Inferring viscosity and conductivity from magnetically damped disk pumping

Problem

Liquid gallium, modelled as a Newtonian liquid of uniform density ρ, kinematic viscosity ν and electrical conductivity σ, lies below a wide horizontal disk. The disk rotates at Ω = 6.00 rad/s in a uniform vertical magnetic field B. Let z be the distance below the disk and w(z) the speed of the liquid towards it. The following values are made for this exercise and rounded as data are; the errors are independent standard errors, and Ω is taken as error-free.

Field: B = 0.500 ± 0.005 T
Inflow far from the disk: W = 3.70 ± 0.07 μm/s
Near-disk coefficient, the limit of w/z² as z → 0: K = 1.73 ± 0.05 mm⁻¹ s⁻¹

Find ν, σ/ρ and the interaction parameter N = σB²/(ρΩ), with their standard errors.

Premises

The disk is treated as infinite, impermeable and free of slip. The flow is steady, laminar and axisymmetric. Far below the disk the liquid has neither swirl nor radial motion, so the axial inflow alone remains. The radial electric field is zero, and the magnetic field of the induced currents is neglected. N is taken to be much larger than 1, which the result must confirm.

Step 1: Equations of motion

Let u be the outward radial velocity and v the swirl velocity at radius r. The induced currents brake both: the magnetic force per unit mass is −NΩu radially and −NΩv azimuthally. The axial current that closes the circuit is parallel to B and exerts no force.

Since w depends on z alone, the radial pressure gradient is the same at every depth. It vanishes in the far liquid, hence everywhere. Define

δ = √(ν/(NΩ)), x = z/δ,
u = rΩ f(x)/N, v = rΩ g(x), w = Ωδ h(x)/N.

With primes for d/dx, momentum and mass conservation become

g″ − g = (2fg − hg′)/N²
f″ − f + g² = (f² − hf′)/N²
h′ = 2f.

For large N the right-hand sides of the first two equations are dropped.

Step 2: Inflow profile

At the disk g = 1 and f = h = 0; far away g and f vanish. The swirl is therefore g = e^(−x). It drives the radial flow through f″ − f = −e^(−2x), whose solution is

f = (e^(−x) − e^(−2x))/3.

Integrating h′ = 2f from the disk gives h = (1 − e^(−x))²/3, or

w(z) = W (1 − e^(−z/δ))², with W = (Ωδ/N)/3 = √(νΩ/N³)/3.

For z much smaller than δ, the bracket tends to z/δ. Hence w → Kz², with

K = W/δ² = Ω^(3/2)/(3√(νN)).

Step 3: Inversion

The product WK = (Ω/N)²/9 is free of ν, and the ratio W/K = δ² gives the layer thickness. Therefore

N = Ω/(3√(WK))
ν = NΩW/K = Ω²√(W/K³)/3
σ/ρ = NΩ/B² = (Ω/B)²/(3√(WK)).

The data give δ = 46.2 μm and N = 25.0. The dropped terms carry the factor 1/N² = 0.16 %, which is smaller than the relative error of either W or K.

The plot below shows the inflow profile w(z) on logarithmic axes, with W = 3.70 μm/s and K = 1.73 mm⁻¹ s⁻¹ held at their given values. The near-disk limit Kz² and the far inflow W cross at z = δ, so the two readings together fix the layer thickness. At that depth the full profile has reached only 40 % of W.

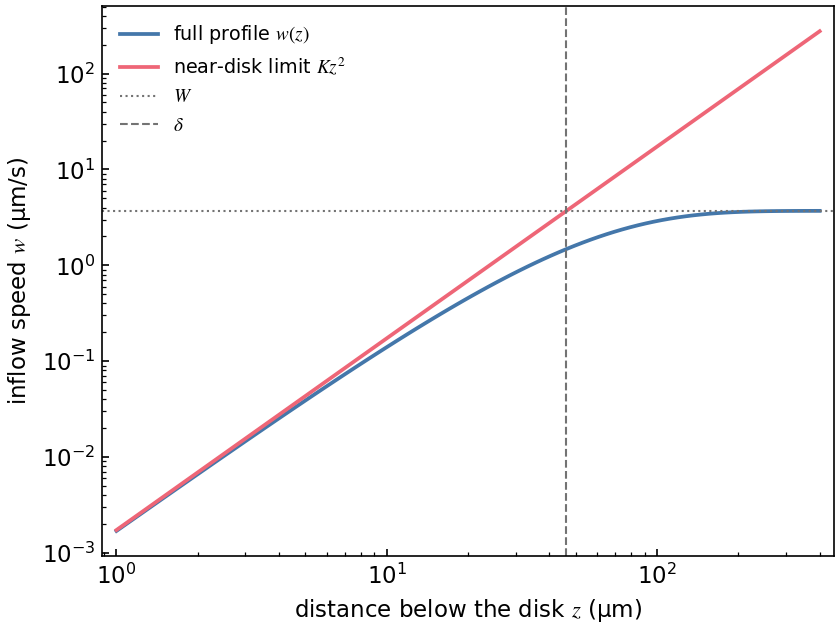

Step 4: Errors

Write s_W, s_K and s_B for the relative standard errors of the data. Here they are 1.9 %, 2.9 % and 1.0 %. Taking logarithms and differentiating gives, to first order,

dN/N = −½ dW/W − ½ dK/K
dν/ν = ½ dW/W − (3/2) dK/K
d(σ/ρ)/(σ/ρ) = −½ dW/W − ½ dK/K − 2(dB/B).

Independent errors add in quadrature:

s_N = ½√(s_W² + s_K²)
s_ν = ½√(s_W² + 9 × s_K²)
s_σ/ρ = √(s_N² + 4 × s_B²).

Field error does not enter N here, because N is inferred from the flow and Ω. For viscosity, a given relative error in K counts three times as much as the same relative error in W.

Answer

N = 25.0 ± 0.4
ν = 0.321 ± 0.014 mm²/s
σ/ρ = 600 ± 16 S m²/kg

These are parameters of the model fitted to made-up data, not measured properties of gallium.

A shared calibration error

Suppose instead that one faulty velocity scale multiplies both W and K by λ. Their errors are then no longer independent, and the quadrature sums do not apply to this part. The inversion formulas show that N, ν and σ/ρ are all multiplied by 1/λ, while δ is unchanged. A velocity scale that reads high (λ > 1) thus lowers all three inferred parameters by the same factor, and repeating the readings with the same scale does not remove the shift.